THERMODYNAMIC UPPER BOUND ON THE LINEAR MAGNETOELECTRIC RESPONSE

A linear magnetoelectric medium answers a change of electric field with a change of magnetic flux density, and a change of magnetic field with a change of electric displacement. One tensor α describes both effects. In a stable medium its elements obey

  αᵢⱼ² ≤ εᵢᵢ μⱼⱼ  (no summation),

where ε and μ are the absolute permittivity and permeability in SI units. The derivation below gives the strict inequality for a medium whose working point is a strict energy minimum. It then follows the approach to equality, applies the result to a strain-coupled composite, and ends with a numerical case.

1. CONVENTIONS AND PREMISES

The working point is a state with constant temperature, constant mechanical loads and constant bias fields E₀ and H₀. Either bias field may be zero. The symbols E, H, D and B denote changes from the working point. A spontaneous polarisation or magnetisation therefore belongs to the working point and does not appear in the equations. Fields and energy densities are referred to the geometry of the body at the working point.

The first index of αᵢⱼ is electric and the second is magnetic. Repeated indices are summed unless the text says otherwise.

The premises are these.

(P1) There is no free current inside the medium.

(P2) Changes are slow, isothermal and reversible, and the fields are uniform in the slow limit.

(P3) The response to small changes is linear.

(P4) The working point is stable: every nonzero change (D, B) requires positive net work from outside. The constant bias sources and constant loads are counted as part of the system.

For a composite, the fields are averages over a volume that holds many grains. The effective-medium premise is that these averages obey the same work expression and the same linear laws as the fields of a uniform medium.

2. THE WORK DONE ON THE MEDIUM

Write the total fields as E₀ + E and H₀ + H. The bias fields are constant, so the time derivatives of the total displacement and total flux density equal those of D and B. With P1, Maxwell's equations read

  ∇×(E₀ + E) = −∂B/∂t,
  ∇×(H₀ + H) = ∂D/∂t.

The electromagnetic power entering a unit volume is minus the divergence of the Poynting vector:

  −∇·[(E₀ + E)×(H₀ + H)]
   = −(H₀ + H)·∇×(E₀ + E) + (E₀ + E)·∇×(H₀ + H)
   = (H₀ + H)·∂B/∂t + (E₀ + E)·∂D/∂t.

The first equality is the product rule for the divergence of a cross product. The second inserts Maxwell's equations.

In a small step the total work per volume is thus (E₀ + E)·dD + (H₀ + H)·dB. The bias sources supply the part E₀·dD + H₀·dB. By P4 these sources belong to the system, so the net work from outside is

  dF = E·dD + H·dB.  (1)

At constant temperature, reversible work equals the change of a free energy. Hence F is a function of the state (D, B), and its value does not depend on the path. We set F = 0 at the working point. F contains the energy of the fields themselves as well as that of the matter.

3. THE ENERGY IS A POSITIVE QUADRATIC FORM

Collect the six components of D and B in a column X = (D, B), and the six components of E and H in a column Y = (E, H). Equation (1) becomes dF = Yᵀ dX, so that

  Yₘ = ∂F/∂Xₘ.

By P3 the relation between the columns is linear, Y = AX, with a constant 6×6 matrix A. Its elements are second derivatives of F:

  Aₘₙ = ∂Yₘ/∂Xₙ = ∂²F/∂Xₙ∂Xₘ.

The order of differentiation does not matter, so A is symmetric.

To find F, go from the working point to X along the straight line sX, with s running from 0 to 1. At the point s the field column is sAX, and the step is X ds. Therefore

  F = ∫₀¹ s XᵀAX ds = ½ XᵀAX.  (2)

By P4, F > 0 for every X ≠ 0. The matrix A is positive definite.

4. CHANGING TO THE VARIABLES E AND H

A positive definite matrix has an inverse. Indeed, if AX = 0 then F = ½ XᵀAX = 0, and P4 leaves X = 0 as the sole possibility. Define K = A⁻¹, so that X = KY. The inverse of a symmetric matrix is symmetric, because Kᵀ = (A⁻¹)ᵀ = (Aᵀ)⁻¹ = K.

Divide K into four 3×3 blocks:

  K = ( ε   α )
      ( αᵀ  μ ).

Written out, X = KY reads

  Dᵢ = εᵢⱼ Eⱼ + αᵢⱼ Hⱼ,
  Bⱼ = αᵢⱼ Ei + μⱼₖ Hₖ,  with Ei the i-th component of E.  (3)

The symmetry of K is the reason why the same αᵢⱼ stands in both lines. It also makes ε and μ symmetric tensors.

The free energy whose natural variables are E and H is

  G = F − E·D − H·B.

Its differential is dG = −D·dE − B·dH, by equation (1). Since E·D + H·B = YᵀX = XᵀAX = 2F, we have G = −F. In terms of the fields,

  G = −½ YᵀKY
    = −½ εᵢⱼ EiEj − αᵢⱼ EiHj − ½ μᵢⱼ HiHj.  (4)

This is the free energy quadratic in E and H. The minus signs are no sign of instability: the stability condition concerns F as a function of D and B, and it makes G negative.

For any Y ≠ 0 the column X = KY is nonzero, because K is invertible. Hence

  YᵀKY = XᵀAX = 2F > 0.  (5)

K is positive definite too.

5. THE BOUND

Choose one electric direction i and one magnetic direction j. Apply a field E along i and a field H along j, with all other components of the two fields zero. From here to the end of section 6, E and H stand for these two numbers, D for the i-th component of the displacement and B for the j-th component of the flux density. No index is summed. Condition (5) becomes

  εᵢᵢ E² + 2αᵢⱼ EH + μⱼⱼ H² > 0  for all (E, H) ≠ (0, 0).  (6)

Set H = 0 and E ≠ 0. This gives εᵢᵢ > 0. Set E = 0 and H ≠ 0. This gives μⱼⱼ > 0.

Because εᵢᵢ is not zero, we may complete the square:

  εᵢᵢ E² + 2αᵢⱼ EH + μⱼⱼ H²
   = εᵢᵢ (E + αᵢⱼH/εᵢᵢ)² + (μⱼⱼ − αᵢⱼ²/εᵢᵢ) H².

Take any H ≠ 0 and choose E = −αᵢⱼH/εᵢᵢ. The first term vanishes. Condition (6) then demands

  μⱼⱼ − αᵢⱼ²/εᵢᵢ > 0.

Multiplication by the positive number εᵢᵢ gives

  αᵢⱼ² < εᵢᵢ μⱼⱼ.  (7)

The weak form with ≤ follows from (7), and it survives when a sequence of stable media is taken to a limit with finite coefficients.

The units agree. Since D = αH at zero E, α has the unit (C/m²)/(A/m) = s/m. The product εμ has the unit s²/m². With relative coefficients εᵣ = εᵢᵢ/ε₀ and μᵣ = μⱼⱼ/μ₀, and with c = 1/√(ε₀μ₀) the speed of light in vacuum,

  |αᵢⱼ| < √(εᵣμᵣ)/c.  (8)

No smaller factor can replace the 1 in front of εᵢᵢμⱼⱼ on these premises. To see this, take diagonal ε and μ with positive entries and let αᵢⱼ be the single nonzero element of α. The quadratic form then separates into the two-field form in (6) and a sum of positive squares. The completed square shows that it is positive whenever αᵢⱼ² < εᵢᵢμⱼⱼ. Thus every value below the bound is compatible with P4.

6. WHAT THE BOUND MEANS FOR A MEASUREMENT

Define the coupling ratio

  R = αᵢⱼ²/(εᵢᵢμⱼⱼ),  0 ≤ R < 1.

With the fields of section 5, the responses are D = εE + αH and B = αE + μH, where the indices are dropped.

Fixed flux density. If B is held at zero, then H = −αE/μ. Substitution gives

  D = (ε − α²/μ) E = ε(1 − R) E.

The permittivity at fixed B is smaller than that at fixed H by the factor 1 − R. The bound states that it stays positive.

Open circuit. If D is held at zero, then E = −αH/ε. Substitution gives

  B = (μ − α²/ε) H = μ(1 − R) H.

The permeability at fixed D is reduced by the same factor. The field produced per applied magnetic field obeys

  |E/H| = |α|/ε < √(μ/ε).  (9)

A measured open-circuit coefficient therefore gives |α| after multiplication by ε, and it has a bound of its own.

Energy near the bound. In the open-circuit state the net work is F = ½(ED + HB) = ½HB = B²/[2μ(1 − R)]. At fixed μ and fixed B this grows without limit as R approaches 1 from below. For R > 1 the same expression is negative: the medium would deliver work while moving away from its working point, contrary to P4.

7. OTHER DIRECTIONS AND THE COMPLETE CONDITION

The axes used in section 5 were arbitrary. Let u be a unit vector for the electric field and v a unit vector for the magnetic field. The same steps, with E along u and H along v, give

  (u·αv)² < (u·εu)(v·μv)  for every pair u, v.  (10)

The nine inequalities (7) in one fixed set of axes are necessary for stability, but they do not suffice. Consider an isotropic permittivity ε₁, an isotropic permeability μ₁, and nine equal elements αᵢⱼ = t√(ε₁μ₁). Apply the fields

  E = −s(1, 1, 1)/√ε₁,  H = s(1, 1, 1)/√μ₁,

with s ≠ 0. The electric and magnetic terms of YᵀKY contribute 3s² each. The mixed term is twice the sum of nine equal products, −18ts². Together,

  YᵀKY = 6s²(1 − 3t).

For t = 2/5 each element satisfies αᵢⱼ² = (4/25)ε₁μ₁, which is below the elementwise bound. Yet YᵀKY = −(6/5)s² is negative, so such a medium violates P4. To test a full measured tensor, one must check that the whole 6×6 matrix K is positive definite.

8. A COMPOSITE COUPLED BY STRAIN

In a composite of a piezoelectric and a magnetostrictive phase, a common strain can carry the response from one phase to the other. A model with one electric, one magnetic and one strain component shows how the bound then arises. Let S be the change of the strain shared by the phases, and let the energy density before the strain is eliminated be

  f = ½ a₀D² + ½ b₀B² + ½ c₀S² − pDS − qBS.  (11)

Here a₀, b₀ and c₀ are positive constants, and p and q are the electric and magnetic couplings to strain. There is no direct term in DB. As the mechanical loads are constant, S takes the value that makes f stationary:

  ∂f/∂S = c₀S − pD − qB = 0,  so  S = (pD + qB)/c₀.

This is a minimum in S because c₀ > 0. Inserting it into (11) gives

  F = ½ a₀D² + ½ b₀B² − (pD + qB)²/(2c₀)
    = ½ aD² + gDB + ½ bB²,

with

  a = a₀ − p²/c₀,  b = b₀ − q²/c₀,  g = −pq/c₀.

Elimination of the strain has produced a DB term. Define the dimensionless coupling factors

  kₑ² = p²/(a₀c₀),  kₘ² = q²/(b₀c₀).

Then a = a₀(1 − kₑ²), b = b₀(1 − kₘ²) and g² = a₀b₀kₑ²kₘ². The determinant of the 2×2 matrix A is

  Δ = ab − g² = a₀b₀(1 − kₑ² − kₘ²).

Stability requires F > 0, hence a > 0, b > 0 and Δ > 0. The last condition is

  kₑ² + kₘ² < 1,  (12)

and it implies the other two.

The fields are E = aD + gB and H = gD + bB. Solving these two equations for D and B gives

  ε = b/Δ,  μ = a/Δ,  α = −g/Δ = pq/(c₀Δ).

The sign of α is the sign of pq. The coupling ratio is

  R = α²/(εμ) = g²/(ab) = kₑ²kₘ²/[(1 − kₑ²)(1 − kₘ²)].  (13)

Its distance from 1 is

  1 − R = (1 − kₑ² − kₘ²)/[(1 − kₑ²)(1 − kₘ²)].  (14)

Condition (12) makes the right side positive, so R < 1. The model reproduces the general bound from its own constants.

It also shows what an approach to the bound costs. At fixed strain and fixed B, equation (11) gives E = a₀D, so the clamped permittivity is ε_c = 1/a₀. From ε = b/Δ and (14),

  ε = (1 − kₘ²)/[a₀(1 − kₑ² − kₘ²)] = ε_c/[(1 − kₑ²)(1 − R)].

Since 0 < 1 − kₑ² ≤ 1, it follows that ε ≥ ε_c/(1 − R). At a fixed clamped permittivity, R can approach 1 in this model only if kₑ² + kₘ² approaches 1, and ε then diverges. Conversely, R does approach 1 if kₑ² + kₘ² approaches 1 with both factors tending to nonzero limits.

The "only if" part follows from (14): its denominator is at most 1, so 1 − R ≥ 1 − kₑ² − kₘ². The converse holds because the denominator then tends to the product of the two limits, which is positive, while the numerator tends to zero.

9. NUMERICAL ILLUSTRATION: A CoFe₂O₄/BaTiO₃ MODEL COMPOSITE

Treat a CoFe₂O₄/BaTiO₃ composite as an effective medium with one electric and one magnetic direction. The following parameters are assumed for the model: relative permittivity εᵣ = 600 and relative permeability μᵣ = 2.5, both at constant load, and coupling factors kₑ² = 0.2 and kₘ² = 0.05. The coefficient ε is taken at fixed H and μ at fixed E, as equation (3) requires. The factors satisfy condition (12).

Equation (8) gives the upper bound

  |α| < √(εᵣμᵣ)/c = 1.29 × 10⁻⁷ s/m.

Equation (9) bounds the open-circuit electric field per applied magnetic field:

  |E/H| < √(μ/ε) = 24.3 V/A.

Now apply a given electric field change of 10000 V/cm at fixed H, and assume that the model stays linear up to this field. The flux density changes by B = αE, so the bound limits the change to

  |B| < 0.129 T.

The strain model gives a definite value below this limit. From equation (13),

  R = 0.0132,
  |α| = √R × 1.29 × 10⁻⁷ s/m = 1.48 × 10⁻⁸ s/m,
  |B| = 0.0148 T.

The model coefficient is thus 11.5 % of the thermodynamic maximum set by its own permittivity and permeability. These values belong to the model composite with the parameters assumed above.

The plot below shows |α|/√(εμ) = √R from equation (13) against the sum kₑ² + kₘ², with the ratio kₑ²/kₘ² held fixed along each curve. The model composite lies on the curve for the ratio 4, at a sum of 0.25. All three curves approach the upper bound only as the sum approaches 1, the stability limit (12), and at a given sum between 0 and 1 the curve with equal factors lies highest.

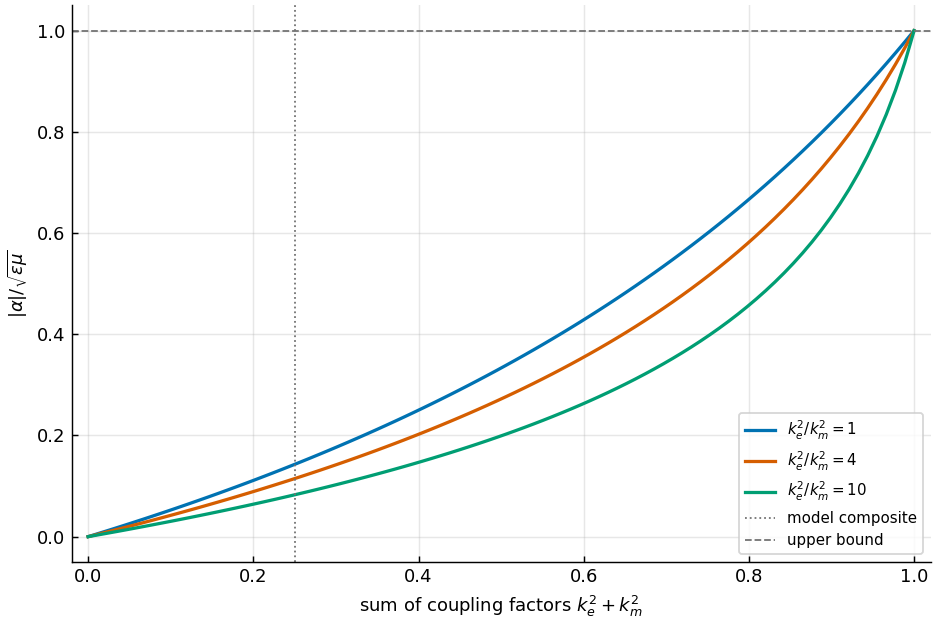

